# Margin comments on the factorised dielectric function: a worked problem on A₁ modes

## The problem

A model polar crystal of the LiNbO₃ kind has four A₁ modes whose dipoles lie along the polar axis. The electric field is parallel to that axis, so one scalar component $\varepsilon(\omega)$ of the relative permittivity describes the response. The high-frequency permittivity is assumed to be $\varepsilon_\infty=$ 4.6, and every mode parameter in the table is likewise assumed. The results therefore belong to the model.

| Mode $j$ | $\omega_{Tj}$ (cm⁻¹) | $\omega_{Lj}$ (cm⁻¹) | $\gamma_{Tj}$ (cm⁻¹) | $\gamma_{Lj}$ (cm⁻¹) |
|---|---|---|---|---|
| 1 | 250 | 270 | 20 | 22 |
| 2 | 275 | 320 | 8 | 10 |
| 3 | 330 | 430 | 30 | 35 |
| 4 | 630 | 870 | 40 | 50 |

The permittivity has the four-parameter form

$$\varepsilon(\omega)=\varepsilon_\infty\prod_{j=1}^{n}\frac{\omega_{Lj}^2-\omega^2-i\gamma_{Lj}\omega}{\omega_{Tj}^2-\omega^2-i\gamma_{Tj}\omega},\qquad n=4 .$$

**(a)** Without damping, find the contribution $\Delta\varepsilon_j$ of each mode to the static permittivity.

**(b)** Suppose that $\omega_{L1}$ were entered as 280 cm⁻¹. What goes wrong?

**(c)** Do the tabulated dampings pass the bounds that follow from the two ends of the spectrum, and does each mode pass the one-mode bounds?

**(d)** Is the loss non-negative at $\omega_0=$ 300 cm⁻¹? If not, which values of $\gamma_{L2}$ repair it there, with all other parameters kept?

**(e)** Must a passive crystal satisfy $\gamma_{Lj}\ge\gamma_{Tj}$ mode by mode?

## The solution, comment by comment

### "The poles are TO and the zeros are LO frequencies"

*Comment.* Fields vary as $e^{-i\omega t}$, and loss means $\operatorname{Im}\varepsilon>0$ at $\omega>0$. A longitudinal field in a medium without free charge satisfies $\varepsilon E=0$, so $E\neq0$ requires a zero of $\varepsilon$. A transverse wave satisfies $c^2q^2=\omega^2\varepsilon$ with $\omega$ an angular frequency; at fixed $\omega$, letting $q\to\infty$ requires a pole.

All $\gamma$ are positive here. The roots of each denominator then have negative imaginary parts, as a causal response requires in this convention.

The table gives wavenumbers, that is, angular frequencies divided by $2\pi c$. Each numerator and each denominator is quadratic in the frequencies and dampings together, so the factor $(2\pi c)^2$ cancels. From here on, $\omega$ and $\gamma$ stand for wavenumbers in cm⁻¹.

### "The strengths follow by partial fractions"

*Comment.* Set every $\gamma$ to zero and write $x=\omega^2$. The numerator and denominator have the same degree in $x$, and $\varepsilon\to\varepsilon_\infty$ as $x\to\infty$. For distinct TO frequencies this gives

$$\varepsilon=\varepsilon_\infty+\sum_j\frac{s_j}{\omega_{Tj}^2-x}.$$

Multiply by $\omega_{Tj}^2-x$ and let $x\to\omega_{Tj}^2$. One term survives on the right:

$$s_j=\varepsilon_\infty\frac{\prod_k(\omega_{Lk}^2-\omega_{Tj}^2)}{\prod_{k\ne j}(\omega_{Tk}^2-\omega_{Tj}^2)} .$$

At $x=0$ the mode contributes $s_j/\omega_{Tj}^2$, hence

$$\boxed{\Delta\varepsilon_j=\frac{\varepsilon_\infty}{\omega_{Tj}^2}\,\frac{\prod_k(\omega_{Lk}^2-\omega_{Tj}^2)}{\prod_{k\ne j}(\omega_{Tk}^2-\omega_{Tj}^2)}}$$

The LO product has $n$ factors and the TO product $n-1$. Their quotient has the unit cm⁻², which $\omega_{Tj}^2$ cancels.

**Answer (a).** For mode 2 the LO product is −5.43 × 10¹⁸ cm⁻⁸ and the TO product is −1.40 × 10¹⁴ cm⁻⁶. Their quotient is 3.87 × 10⁴ cm⁻². Division by $\omega_{T2}^2=$ 7.56 × 10⁴ cm⁻² and multiplication by $\varepsilon_\infty$ give $\Delta\varepsilon_2=$ 2.35. The same steps for all modes give:

| Mode $j$ | $\Delta\varepsilon_j$ |
|---|---|
| 1 | 12.7 |
| 2 | 2.35 |
| 3 | 1.09 |
| 4 | 2.73 |

The static permittivity is $\varepsilon(0)=\varepsilon_\infty+\sum_j\Delta\varepsilon_j=$ 23.5. Setting $\omega=0$ in the product gives the same value as $\varepsilon_\infty\prod_j\omega_{Lj}^2/\omega_{Tj}^2$, the Lyddane–Sachs–Teller relation for several modes.

### "Hence TO and LO frequencies interlace"

*Comment.* The missing premise is the sign of $s_j$. The mean power absorbed per volume is $\tfrac12\Omega\epsilon_0\operatorname{Im}\varepsilon\,|E|^2$, where $\Omega$ is the angular frequency, $\epsilon_0$ the vacuum permittivity and $E$ the field amplitude. In a passive medium it cannot be negative. In the limit of vanishing positive damping, a pole contributes $\pi s_j\,\delta(\omega_{Tj}^2-\omega^2)$ to $\operatorname{Im}\varepsilon$, so an uncancelled pole needs $s_j>0$.

Order the TO frequencies upwards. Between poles,

$$\frac{d\varepsilon}{dx}=\sum_j\frac{s_j}{(\omega_{Tj}^2-x)^2}>0 .$$

Between two neighbouring poles $\varepsilon$ therefore climbs from $-\infty$ to $+\infty$ and crosses zero once. Above the highest pole it climbs from $-\infty$ to $\varepsilon_\infty>0$ and crosses zero once more. These crossings account for all $n$ zeros, so

$$\omega_{T1}<\omega_{L1}<\omega_{T2}<\omega_{L2}<\dots<\omega_{Tn}<\omega_{Ln}.$$

Conversely, interlacing makes every strength positive. For $k\neq j$ the factors $\omega_{Lk}^2-\omega_{Tj}^2$ and $\omega_{Tk}^2-\omega_{Tj}^2$ have equal signs, and the remaining factor $\omega_{Lj}^2-\omega_{Tj}^2$ is positive.

**Answer (b).** The altered entry exceeds $\omega_{T2}$, so no zero is left between the first two poles. One factor in $\Delta\varepsilon_2$ changes sign, and the strength becomes

$$\Delta\varepsilon_2'=\Delta\varepsilon_2\,\frac{\omega_{L1}'^2-\omega_{T2}^2}{\omega_{L1}^2-\omega_{T2}^2},$$

which is −2.40. The undamped model would then have gain at $\omega_{T2}$.

### "For one mode the damping ratio is bounded on both sides"

*Comment.* Multiply the single quotient above and below by the complex conjugate of its denominator:

$$\operatorname{Im}\varepsilon=\varepsilon_\infty\,\omega\,\frac{(\gamma_T\omega_L^2-\gamma_L\omega_T^2)+(\gamma_L-\gamma_T)\,\omega^2}{(\omega_T^2-\omega^2)^2+\gamma_T^2\omega^2}.$$

The numerator is linear in $\omega^2$. It is non-negative for every $\omega>0$ if and only if both its constant term and its slope are non-negative:

$$\boxed{1\le\frac{\gamma_L}{\gamma_T}\le\frac{\omega_L^2}{\omega_T^2}\qquad(n=1)}$$

The lower bound guards the high-frequency end and the upper bound the low-frequency end.

### "For several modes the sum of LO dampings is at least the sum of TO dampings"

*Comment.* Expand each factor for large $\omega$. The quotient for mode $j$ is $1+i(\gamma_{Lj}-\gamma_{Tj})/\omega+O(\omega^{-2})$, and the first-order terms add in the product:

$$\operatorname{Im}\varepsilon=\frac{\varepsilon_\infty}{\omega}\sum_j(\gamma_{Lj}-\gamma_{Tj})+O(\omega^{-3}).$$

For small $\omega$ the same procedure gives

$$\operatorname{Im}\varepsilon=\varepsilon(0)\,\omega\sum_j\left(\frac{\gamma_{Tj}}{\omega_{Tj}^2}-\frac{\gamma_{Lj}}{\omega_{Lj}^2}\right)+O(\omega^3).$$

A negative leading coefficient would mean gain at that end. Passivity therefore requires

$$\boxed{\sum_j\gamma_{Lj}\ge\sum_j\gamma_{Tj},\qquad \sum_j\frac{\gamma_{Lj}}{\omega_{Lj}^2}\le\sum_j\frac{\gamma_{Tj}}{\omega_{Tj}^2}}$$

**Answer (c).** The LO dampings sum to 117 cm⁻¹ and the TO dampings to 98.0 cm⁻¹, so the first bound holds. The weighted sums are 6.55 × 10⁻⁴ cm for LO and 8.02 × 10⁻⁴ cm for TO, so the second bound holds too.

The one-mode bounds, applied to each row of the table, give these windows:

| Mode $j$ | Lowest $\gamma_{Lj}$ (cm⁻¹) | Tabulated $\gamma_{Lj}$ (cm⁻¹) | Highest $\gamma_{Lj}$ (cm⁻¹) |
|---|---|---|---|
| 1 | 20 | 22 | 23.3 |
| 2 | 8 | 10 | 10.8 |
| 3 | 30 | 35 | 50.9 |
| 4 | 40 | 50 | 76.3 |

Every mode passes.

### "The bounds ensure a positive loss"

*Comment.* They do so for $n=1$. For $n$ modes, the numerator of $\operatorname{Im}\varepsilon/\omega$ over the common denominator is a polynomial of degree at most $2n-1$ in $\omega^2$. The two sums fix the signs of its coefficient of degree $2n-1$ and its constant term, which leaves its sign in between open.

Mode-by-mode bounds do not close this gap. Each quotient then has a phase between 0 and $\pi$, but the phase of the product is the sum of these phases. Once that sum lies between $\pi$ and $2\pi$, the loss is negative.

**Answer (d).** Insertion of the table at $\omega_0$ gives $\operatorname{Re}\varepsilon=$ −25.8 and $\operatorname{Im}\varepsilon=$ −2.63. The model has gain there, although it passed every test in (c).

To find the repair, separate the factor that contains $\gamma_{L2}$:

$$\varepsilon(\omega_0)=K\left(\frac{\omega_{L2}^2}{\omega_0^2}-1-i\frac{\gamma_{L2}}{\omega_0}\right).$$

The dimensionless number $K$ contains $\varepsilon_\infty$, $\omega_0^2$ and the other seven quadratic factors. The table gives $\operatorname{Re}K=$ −173 and $\operatorname{Im}K=$ −60.9. The imaginary part is

$$\operatorname{Im}\varepsilon(\omega_0)=\left(\frac{\omega_{L2}^2}{\omega_0^2}-1\right)\operatorname{Im}K-\frac{\gamma_{L2}}{\omega_0}\operatorname{Re}K .$$

Since $\operatorname{Re}K<0$, it rises linearly with $\gamma_{L2}$. It is non-negative for

$$\gamma_{L2}\ge\gamma_{\min}=\omega_0\left(\frac{\omega_{L2}^2}{\omega_0^2}-1\right)\frac{\operatorname{Im}K}{\operatorname{Re}K}.$$

With $\omega_0$ in cm⁻¹ and the other factors dimensionless, $\gamma_{\min}=$ 14.6 cm⁻¹. This exceeds the highest value in the one-mode window, 10.8 cm⁻¹. With the other parameters kept, no $\gamma_{L2}$ inside its window removes the gain at $\omega_0$. The condition found here concerns this one wavenumber; passivity demands $\operatorname{Im}\varepsilon(\omega)\ge0$ at every $\omega>0$.

The tabulated $\gamma_{L2}$ gives gain over a whole band around $\omega_0$, whereas $\gamma_{\min}$ brings the loss to zero at $\omega_0$ but leaves a shallow stretch of gain just below it. The curves show $\operatorname{Im}\varepsilon(\omega)$ for $\gamma_{L2}=$ 10 cm⁻¹ and $\gamma_{L2}=\gamma_{\min}=$ 14.6 cm⁻¹, with $\varepsilon_\infty$ and all other mode parameters kept at their assumed values.

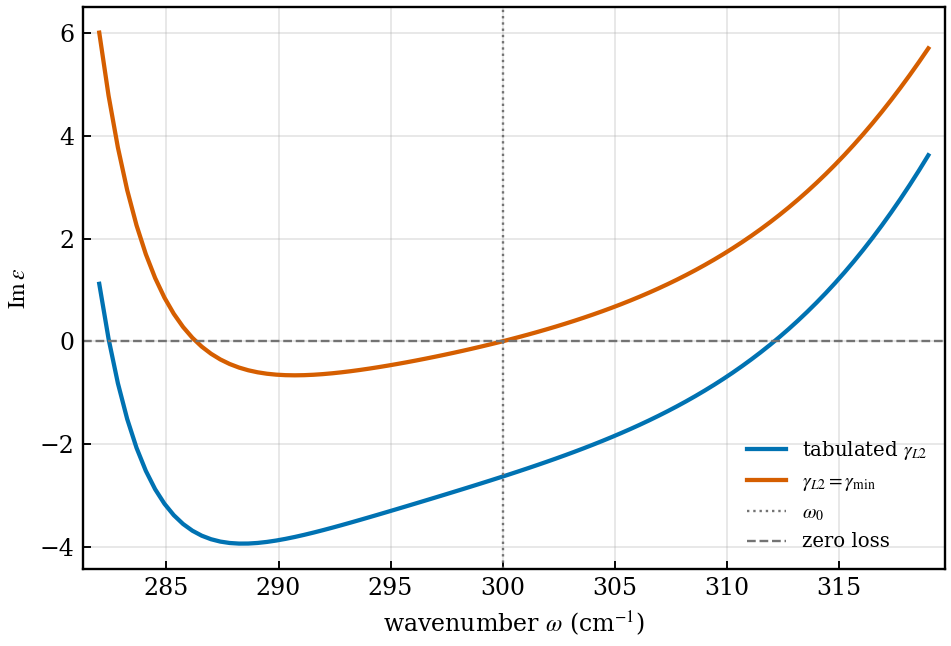

### "An LO mode is damped at least as strongly as its TO partner"

*Comment.* This holds for one passive mode. For several modes, a counterexample can be built that is passive by construction. Keep the strengths from (a), replace each TO damping by $\lambda\gamma_{Tj}$ with a small number $\lambda>0$, and discard the tabulated LO dampings:

$$\varepsilon=\varepsilon_\infty+\sum_j\frac{\Delta\varepsilon_j\,\omega_{Tj}^2}{\omega_{Tj}^2-\omega^2-i\lambda\gamma_{Tj}\omega}.$$

Each term has a non-negative imaginary part at $\omega>0$, because $\Delta\varepsilon_j>0$. Over a common denominator, the numerator is a polynomial in $-i\omega$ with real coefficients. For small $\lambda$ its roots form pairs close to $\pm\omega_{Lk}$, so this sum also has the factorised form, with LO dampings $\gamma_{Lk}'$ set by the zeros.

Near zero $k$ write $\omega^2=\omega_{Lk}^2+\delta$. To first order in $\lambda$, the condition $\varepsilon=0$ reads

$$\sum_j\frac{\Delta\varepsilon_j\,\omega_{Tj}^2\,(\delta+i\lambda\gamma_{Tj}\omega)}{(\omega_{Tj}^2-\omega_{Lk}^2)^2}=0 .$$

The factorised form has $\delta=-i\gamma_{Lk}'\omega$ at its zero, up to a frequency shift of second order in $\lambda$. Therefore

$$\frac{\gamma_{Lk}'}{\lambda}\to\frac{\sum_j c_{jk}\gamma_{Tj}}{\sum_j c_{jk}},\qquad c_{jk}=\frac{\Delta\varepsilon_j\,\omega_{Tj}^2}{(\omega_{Tj}^2-\omega_{Lk}^2)^2}\qquad(\lambda\to0).$$

The LO damping is a weighted mean of all the TO dampings, with positive weights.

**Answer (e).** No. For $k=4$ the mean is 35.5 cm⁻¹, against $\gamma_{T4}=$ 40 cm⁻¹. The ratio $\gamma_{L4}'/(\lambda\gamma_{T4})$ tends to 0.887, which is below 1, so for sufficiently small $\lambda$ this passive crystal violates the one-mode lower bound. Together, (d) and (e) show that for several modes the mode-by-mode bounds are neither sufficient nor necessary for passivity.